\section*{Conventions for all problems}

Species $i$ has the signed charge number $z_i$, the concentration $c_i$ (amount per volume) and the flux $\mathbf N_i$ (amount per area and time, in the laboratory frame). The solvent moves with velocity $\mathbf v$, and $\phi$ is the electric potential. Temperature $T$ and pressure are uniform. The solutes are ideal,
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln\frac{c_i}{c^\circ},
\label{eq:mu}
\end{equation}
with $\mu_i^\circ$ uniform and $c^\circ$ a fixed reference concentration. The mobility $u_i>0$ is the speed relative to the solvent per unit force on one mole of the species. Each $u_i$ is a constant of the ion in the given solvent at the given temperature, independent of the composition. Salts are completely dissociated.

\section*{Problem 1: the flux of one ion (5 marks)}

The force on one mole of species $i$ is $-\nabla(\mu_i+z_iF\phi)$.

(a) Write the flux in terms of $\nabla c_i$, $\nabla\phi$ and $\mathbf v$.

(b) The diffusion coefficient $D_i$ is defined by $\mathbf N_i=-D_i\nabla c_i$ in a solvent at rest with uniform potential. Express $D_i$ through $u_i$, and write the flux with $D_i$ as its single transport coefficient.

\subsection*{Solution}

(a) The velocity of the species is the solvent velocity plus mobility times force. Multiplication by $c_i$ gives the flux:
\begin{equation}
\mathbf N_i=-u_ic_i\nabla(\mu_i+z_iF\phi)+c_i\mathbf v .
\label{eq:start}
\end{equation}
Since $\mu_i^\circ$ and $T$ are uniform, \eqref{eq:mu} gives $c_i\nabla\mu_i=RT\,c_i\nabla\ln c_i=RT\,\nabla c_i$. Therefore
\begin{equation}
\mathbf N_i=-RTu_i\nabla c_i-z_iu_iFc_i\nabla\phi+c_i\mathbf v .
\label{eq:fluxu}
\end{equation}
The three terms are diffusion, migration and convection. The migration term carries the sign of $z_i$: cations drift along the field $-\nabla\phi$, anions against it.

(b) With $\nabla\phi=0$ and $\mathbf v=0$, the first term of \eqref{eq:fluxu} remains. Comparison with the definition gives the Nernst--Einstein relation
\begin{equation}
D_i=RTu_i .
\label{eq:NE}
\end{equation}
Substitution of $u_i=D_i/RT$ yields the Nernst--Planck flux
\begin{equation}
\mathbf N_i=-D_i\left(\nabla c_i+\frac{z_iF}{RT}\,c_i\nabla\phi\right)+c_i\mathbf v .
\label{eq:NP}
\end{equation}

\section*{Problem 2: the same relation from equilibrium (4 marks)}

Suppose that $D_i$ and $u_i$ had been introduced as two unrelated coefficients, so that in a solvent at rest
\begin{equation}
\mathbf N_i=-D_i\nabla c_i-z_iu_iFc_i\nabla\phi .
\label{eq:two}
\end{equation}

(a) Find the equilibrium distribution of a charged species in a given, nonuniform potential. Local electroneutrality is not imposed in this problem.

(b) Show that a vanishing flux at equilibrium requires \eqref{eq:NE}.

(c) Let $b_i$ be the drift speed per unit electric field. Relate $b_i$ to $D_i$.

\subsection*{Solution}

(a) At equilibrium $\mu_i+z_iF\phi$ is uniform. With \eqref{eq:mu} this gives the Boltzmann distribution
\begin{equation}
c_i=c_{i,0}\exp\left(-\frac{z_iF\phi}{RT}\right),
\label{eq:B}
\end{equation}
where $c_{i,0}$ is the concentration at the place where $\phi=0$.

(b) Differentiation of \eqref{eq:B} gives $\nabla c_i=-(z_iF/RT)\,c_i\nabla\phi$. Inserted in \eqref{eq:two},
\begin{equation}
\mathbf N_i=z_iFc_i\nabla\phi\left(\frac{D_i}{RT}-u_i\right).
\label{eq:eqflux}
\end{equation}
Where $\nabla\phi\neq0$, the factor before the bracket is nonzero, because $z_i\neq0$ and $c_i>0$. The flux vanishes there if and only if $D_i=RTu_i$. Thus the relation found in Problem 1 is also the condition that diffusion and migration balance at equilibrium.

(c) A field of magnitude $E$ exerts a force of magnitude $|z_i|FE$ on one mole of ions. Hence
\begin{equation}
b_i=|z_i|Fu_i=\frac{|z_i|FD_i}{RT}.
\label{eq:b}
\end{equation}

\section*{Problem 3: the current density (6 marks)}

From here on the solution is locally electroneutral,
\begin{equation}
\sum_i z_ic_i=0 .
\label{eq:neutral}
\end{equation}

(a) Derive the current density $\mathbf i$ from the fluxes, and identify the conductivity $\kappa$ as the coefficient of $-\nabla\phi$.

(b) Show that concentration gradients contribute no current if all charged species have the same diffusion coefficient.

\subsection*{Solution}

(a) One mole of species $i$ carries the charge $z_iF$, so $\mathbf i=F\sum_iz_i\mathbf N_i$. Insertion of \eqref{eq:NP} gives
\begin{equation}
\mathbf i=-\frac{F^2}{RT}\sum_iz_i^2D_ic_i\,\nabla\phi-F\sum_iz_iD_i\nabla c_i+F\mathbf v\sum_iz_ic_i .
\label{eq:threeterms}
\end{equation}
The last sum is zero by \eqref{eq:neutral}: a neutral solution that moves as a whole transports no net charge. What remains is
\begin{equation}
\mathbf i=-\kappa\nabla\phi-F\sum_iz_iD_i\nabla c_i,\qquad
\kappa=\frac{F^2}{RT}\sum_iz_i^2D_ic_i .
\label{eq:current}
\end{equation}
One factor $z_i$ in $\kappa$ comes from the force on the ion, the other from the charge it carries. Their product is positive for either sign of charge, so cations and anions both add to the conductivity. In the diffusion term $z_i$ appears once, and its sign survives.

(b) Let the common value be $D$. The diffusion term becomes $-FD\sum_iz_i\nabla c_i=-FD\,\nabla\sum_iz_ic_i$, which is zero by \eqref{eq:neutral}.

\section*{Problem 4: transport numbers (6 marks)}

The transport number $t_i$ is the fraction of the current carried by species $i$ in a solution of uniform composition, with fluxes taken relative to the solvent.

(a) Find $t_i$ and show that the transport numbers add up to one.

(b) For a nonuniform solution, solve \eqref{eq:current} for the field $-\nabla\phi$ and express the result through the local values of $\kappa$ and $t_i$.

\subsection*{Solution}

(a) Relative to the solvent the flux is $\mathbf N_i-c_i\mathbf v$. With $\nabla c_i=0$ it carries the current density
\begin{equation}
\mathbf i_i=z_iF(\mathbf N_i-c_i\mathbf v)=-\frac{F^2}{RT}z_i^2D_ic_i\nabla\phi .
\label{eq:partial}
\end{equation}
Division by $\mathbf i=-\kappa\nabla\phi$ gives
\begin{equation}
t_i=\frac{z_i^2D_ic_i}{\sum_jz_j^2D_jc_j},\qquad \sum_it_i=1 .
\label{eq:t}
\end{equation}
The sum is one because the numerators add up to the common denominator. The choice of frame matters for a single species, since the convective part $z_iFc_i\mathbf v$ cancels in the sum over all species but not in each term.

(b) Division of \eqref{eq:current} by $\kappa$ produces the terms
\begin{equation}
\frac{Fz_iD_i\nabla c_i}{\kappa}
=\frac{RT}{F}\,\frac{z_iD_ic_i}{\sum_jz_j^2D_jc_j}\,\nabla\ln c_i
=\frac{RT}{F}\,\frac{t_i}{z_i}\,\nabla\ln c_i .
\label{eq:term}
\end{equation}
With the sum taken over the charged species,
\begin{equation}
-\nabla\phi=\frac{\mathbf i}{\kappa}+\frac{RT}{F}\sum_i\frac{t_i}{z_i}\nabla\ln c_i .
\label{eq:field}
\end{equation}
The first term is the ohmic field. The second can be nonzero even when no current flows.

\section*{Problem 5: independent migration (7 marks)}

A single salt of concentration $c$ releases $\nu_i$ ions of kind $i$ per formula unit. Its molar conductivity is $\Lambda=\kappa/c$, and $\Lambda_0$ is the limit of $\Lambda$ for $c\to0$.

(a) Show that $\Lambda_0$ is a sum of ionic contributions $\lambda_i$, each taken per mole of ions, and find $\lambda_i$.

(b) Express $t_i$ and $b_i$ through the ionic conductivities.

(c) The ion M is divalent and positive, A is monovalent and positive, X and Y are monovalent and negative. Find $\Lambda_0$ of MX$_2$ from those of MY$_2$, AX and AY in the same solvent at the same temperature.

\subsection*{Solution}

(a) Complete dissociation gives $c_i=\nu_ic$. Then \eqref{eq:current} yields
\begin{equation}
\frac{\kappa}{c}=\frac{F^2}{RT}\sum_i\nu_iz_i^2D_i .
\label{eq:kc}
\end{equation}
The right-hand side does not contain $c$, because the $D_i$ are constants. It is therefore also the limit:
\begin{equation}
\Lambda_0=\sum_i\nu_i\lambda_i,\qquad \lambda_i=\frac{z_i^2F^2D_i}{RT}.
\label{eq:Kohl}
\end{equation}
This is the law of independent migration. Each $\lambda_i$ contains properties of ion $i$ in the solvent and the temperature, but no property of the partner ion. The values $\lambda_i$ refer to one mole of ions; per mole of charge the value is $\lambda_i/|z_i|$.

(b) With $c_i=\nu_ic$, multiplication of the numerator and denominator of \eqref{eq:t} by $F^2/(RTc)$ gives
\begin{equation}
t_i=\frac{\nu_i\lambda_i}{\Lambda_0}.
\label{eq:tl}
\end{equation}
Comparison of \eqref{eq:b} with \eqref{eq:Kohl} gives $\lambda_i=|z_i|Fb_i$, hence $b_i=\lambda_i/(|z_i|F)$.

(c) By \eqref{eq:Kohl}, the exchange of two Y for two X changes the molar conductivity by $2(\lambda_{\mathrm X}-\lambda_{\mathrm Y})$. The salts of A supply this difference, since $\lambda_{\mathrm A}$ cancels:
\begin{equation}
\Lambda_0(\mathrm{MX_2})=\Lambda_0(\mathrm{MY_2})+2\Lambda_0(\mathrm{AX})-2\Lambda_0(\mathrm{AY}).
\label{eq:comb}
\end{equation}

\section*{Problem 6: dilute aqueous magnesium chloride (12 marks)}

Treat dilute aqueous MgCl$_2$ as a model 2:1 electrolyte at 298.15 K. The diffusion coefficients are assumed parameters of the model: $D_+$ = 700 $\mu\mathrm{m^2\,s^{-1}}$ for Mg$^{2+}$ and $D_-$ = 2000 $\mu\mathrm{m^2\,s^{-1}}$ for Cl$^-$. The solvent is at rest.

(a) Find the ionic and molar conductivities, the transport numbers, and the conductivity at a salt concentration of 1 $\mathrm{mol\,m^{-3}}$.

(b) A field of 100 $\mathrm{V\,m^{-1}}$ acts on this uniform solution. Find the drift speeds, and obtain the current density from them as a check of (a).

(c) Two regions $a$ and $b$ with salt concentrations of 1 and 2 $\mathrm{mol\,m^{-3}}$ are joined by a zone of continuously varying concentration. No current flows at any point. Find $\phi_b-\phi_a$ and the diffusion coefficient of the salt.

\subsection*{Solution}

(a) The formula unit has $z_+=2$, $\nu_+=1$, $z_-=-1$, $\nu_-=2$. From \eqref{eq:Kohl},
\begin{equation}
\lambda_+=\frac{4F^2D_+}{RT},\qquad \lambda_-=\frac{F^2D_-}{RT},\qquad
\Lambda_0=\frac{F^2}{RT}(4D_++2D_-).
\label{eq:Mg}
\end{equation}
The model values are $\lambda_+$ = 105, $\lambda_-$ = 75.1 and $\Lambda_0$ = 255, all in $\mathrm{S\,cm^2\,mol^{-1}}$. The conductivity $\kappa=\Lambda_0c$ is 0.0255 $\mathrm{S\,m^{-1}}$. From \eqref{eq:tl},
\begin{equation}
t_+=\frac{2D_+}{2D_++D_-},\qquad t_-=\frac{D_-}{2D_++D_-},
\label{eq:tMg}
\end{equation}
so that $t_+$ = 0.412 and $t_-$ = 0.588. One mole of Mg$^{2+}$ contributes more than one mole of Cl$^-$, yet chloride carries the larger share of the current, because there are two chloride ions per formula unit.

(b) By \eqref{eq:b} the drift speeds are $w_+=2FD_+E/RT$ and $w_-=FD_-E/RT$. They amount to 5.45 $\mu\mathrm{m\,s^{-1}}$ for Mg$^{2+}$, along the field, and 7.78 $\mu\mathrm{m\,s^{-1}}$ for Cl$^-$, against it. Opposite charges moving in opposite directions add their currents:
\begin{equation}
i=F\left[2c\,w_++(-1)(2c)(-w_-)\right]=2Fc\,(w_++w_-).
\label{eq:idrift}
\end{equation}
This gives 2.55 $\mathrm{A\,m^{-2}}$, equal to $\kappa E$. The magnesium ion is the slower one, although $\lambda_+$ exceeds $\lambda_-$: its double charge enters the current once more than it enters the speed.

(c) For a single salt, $\nabla\ln c_+=\nabla\ln c_-=\nabla\ln c$. With $\mathbf i=0$, \eqref{eq:field} and \eqref{eq:tMg} give
\begin{equation}
\nabla\phi=-\frac{RT}{F}\left(\frac{t_+}{2}-t_-\right)\nabla\ln c
=\frac{RT}{F}\,\frac{D_--D_+}{2D_++D_-}\,\nabla\ln c .
\label{eq:gradphi}
\end{equation}
The coefficient is constant, so the integral depends on the end concentrations and not on the profile between them:
\begin{equation}
\phi_b-\phi_a=\frac{RT}{F}\,\frac{D_--D_+}{2D_++D_-}\,\ln\frac{c_b}{c_a}.
\label{eq:dphi}
\end{equation}
The result is 6.81 mV, with the concentrated region positive. This field drives Mg$^{2+}$ towards the dilute region and holds back the faster Cl$^-$.

Insertion of \eqref{eq:gradphi} in \eqref{eq:NP} for the cation, with $c_+=c$ and $\mathbf v=0$, gives
\begin{equation}
\mathbf N_+=-D_+\left(1+2\,\frac{D_--D_+}{2D_++D_-}\right)\nabla c=-D_s\nabla c,\qquad
D_s=\frac{3D_+D_-}{2D_++D_-}.
\label{eq:Ds}
\end{equation}
The condition $\mathbf i=0$ requires $2\mathbf N_+=\mathbf N_-$, so $\mathbf N_-=-2D_s\nabla c$. Both ions thus move in the proportion of the formula unit, with the common coefficient $D_s$ = 1235 $\mu\mathrm{m^2\,s^{-1}}$, which lies between $D_+$ and $D_-$.

The elimination of the field at zero current, which leads to \eqref{eq:Ds}, is illustrated by a plot of $D_s$ against $D_-$, with $D_+$ fixed at 700 $\mu\mathrm{m^2\,s^{-1}}$. The salt coefficient lies between the two ionic coefficients whichever ion is the faster, and all three coincide at $D_-=D_+$.

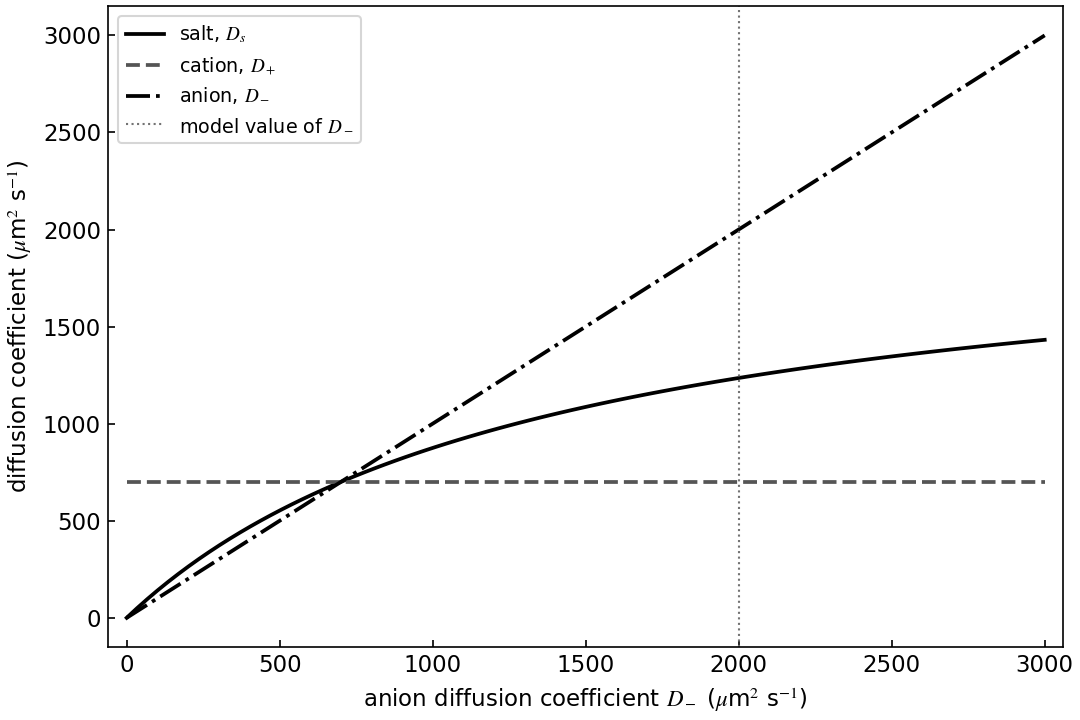

